# Good-die variance and its inversion

## Statement

A wafer carries $n$ equal, disjoint dies of area $A$. All share one random defect density $D$; given $D$, fatal defects follow a Poisson process, and a die is good if it has none. Let $Y_k$ be the probability that a region of area $kA$ has no fatal defect. The number $N$ of good dies then has

$$\operatorname{Var}N=nY_1(1-Y_1)+n(n-1)(Y_2-Y_1^2).$$

At fixed yields with $Y_2>Y_1^2$, the second term grows as $n^2$ for large $n$.

If $AD$ is gamma distributed with mean $m$ and shape $\alpha$, the mean and variance of $N$ determine both parameters. With $x=m/\alpha$,

$$Y_k=(1+kx)^{-\alpha},\qquad \frac{\ln Y_2}{\ln Y_1}=\frac{\ln(1+2x)}{\ln(1+x)}.$$

## Problem

Model wafers carry 300 SiC MOSFET dies each. The following data are made for this exercise:

| Quantity | Estimate | Standard uncertainty |
|---|---:|---:|
| Mean good dies per wafer, $M$ | 230.8 | 1.1 |
| Wafer-to-wafer standard deviation, $s$ | 55.1 | 0.8 |

The errors of $M$ and $s$ have correlation coefficient $\rho$ = −0.6. Find $m$, $\alpha$ and their standard uncertainties under the gamma premise.

## Answer

The yields are $Y_1$ = 0.7693 and $Y_2$ = 0.6251. They give $x$ = 0.300 and

- $m$ = 0.300, with standard uncertainty 0.0060;
- $\alpha$ = 1.00, with standard uncertainty 0.030.

## Proof

**Variance.** Given $D$, each die is good independently with probability $q=e^{-AD}$. Hence $E[N]=nE[q]=nY_1$. There are $n(n-1)$ ordered pairs of distinct dies, so

$$E[N(N-1)]=n(n-1)E[q^2]=n(n-1)Y_2.$$

Adding $E[N]-E[N]^2$ gives the stated variance. Replacing the moments by their estimates yields

$$Y_1=\frac Mn,\qquad Y_2=\frac{S}{n(n-1)},\qquad S=s^2+M^2-M.$$

**Inversion.** The gamma average of $e^{-kAD}$ is $(1+kx)^{-\alpha}$. Define

$$h(x)=(1+2x)\ln(1+2x)-2(1+x)\ln(1+x).$$

Since $h(0)=0$ and $h'(x)/2=\ln[(1+2x)/(1+x)]>0$, $h$ is positive for $x>0$. The logarithmic ratio has derivative

$$-\frac{h(x)}{(1+x)(1+2x)\ln^2(1+x)}<0$$

and falls from two to one. Thus $Y_1^2<Y_2<Y_1$, which the data satisfy, gives one root $x$. Then $\alpha=-\ln Y_1/\ln(1+x)$ and $m=\alpha x$.

Wafer-to-wafer standard deviation $s$ runs along the horizontal axis, and the curves give the inferred $m$ and $\alpha$ at fixed $n$ = 300 and $M$ = 230.8. As $s$ grows, $\alpha$ falls steeply while $m$ rises only slowly; the vertical line marks the measured $s$ = 55.1.

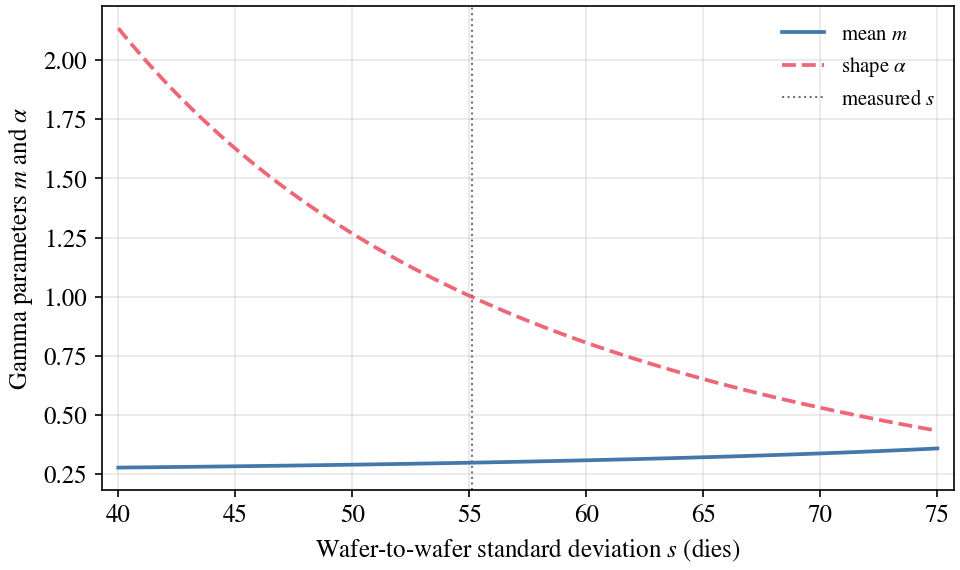

**Errors.** Put $a=-\ln Y_1$ and $b=-\ln Y_2$. To first order,

$$\delta a=-\frac{\delta M}{M},\qquad \delta b=-\frac{2(M\,\delta M+s\,\delta s)-\delta M}{S}.$$

Let $g_k=\ln(1+kx)-kx/(1+kx)$ and $\Delta=h(x)/[(1+x)(1+2x)]$. Differentiating $a=\alpha\ln(1+x)$ and $b=\alpha\ln(1+2x)$ with $x=m/\alpha$, then solving the two linear equations, gives

$$\delta m=\frac{g_2\delta a-g_1\delta b}{\Delta},\qquad
\delta\alpha=\frac1\Delta\left(\frac{\delta b}{1+x}-\frac{2\delta a}{1+2x}\right).$$

The resulting derivatives are:

| Parameter $\theta$ | $\theta_M=\partial\theta/\partial M$ | $\theta_s=\partial\theta/\partial s$ |
|---|---:|---:|
| $m$ | −0.00453 | 0.00185 |
| $\alpha$ | −0.0269 | −0.0451 |

For either parameter, averaging the squared linear error gives

$$u_\theta^2=\theta_M^2u_M^2+\theta_s^2u_s^2+2\rho\,\theta_M\theta_su_Mu_s,$$

which yields the uncertainties in the answer.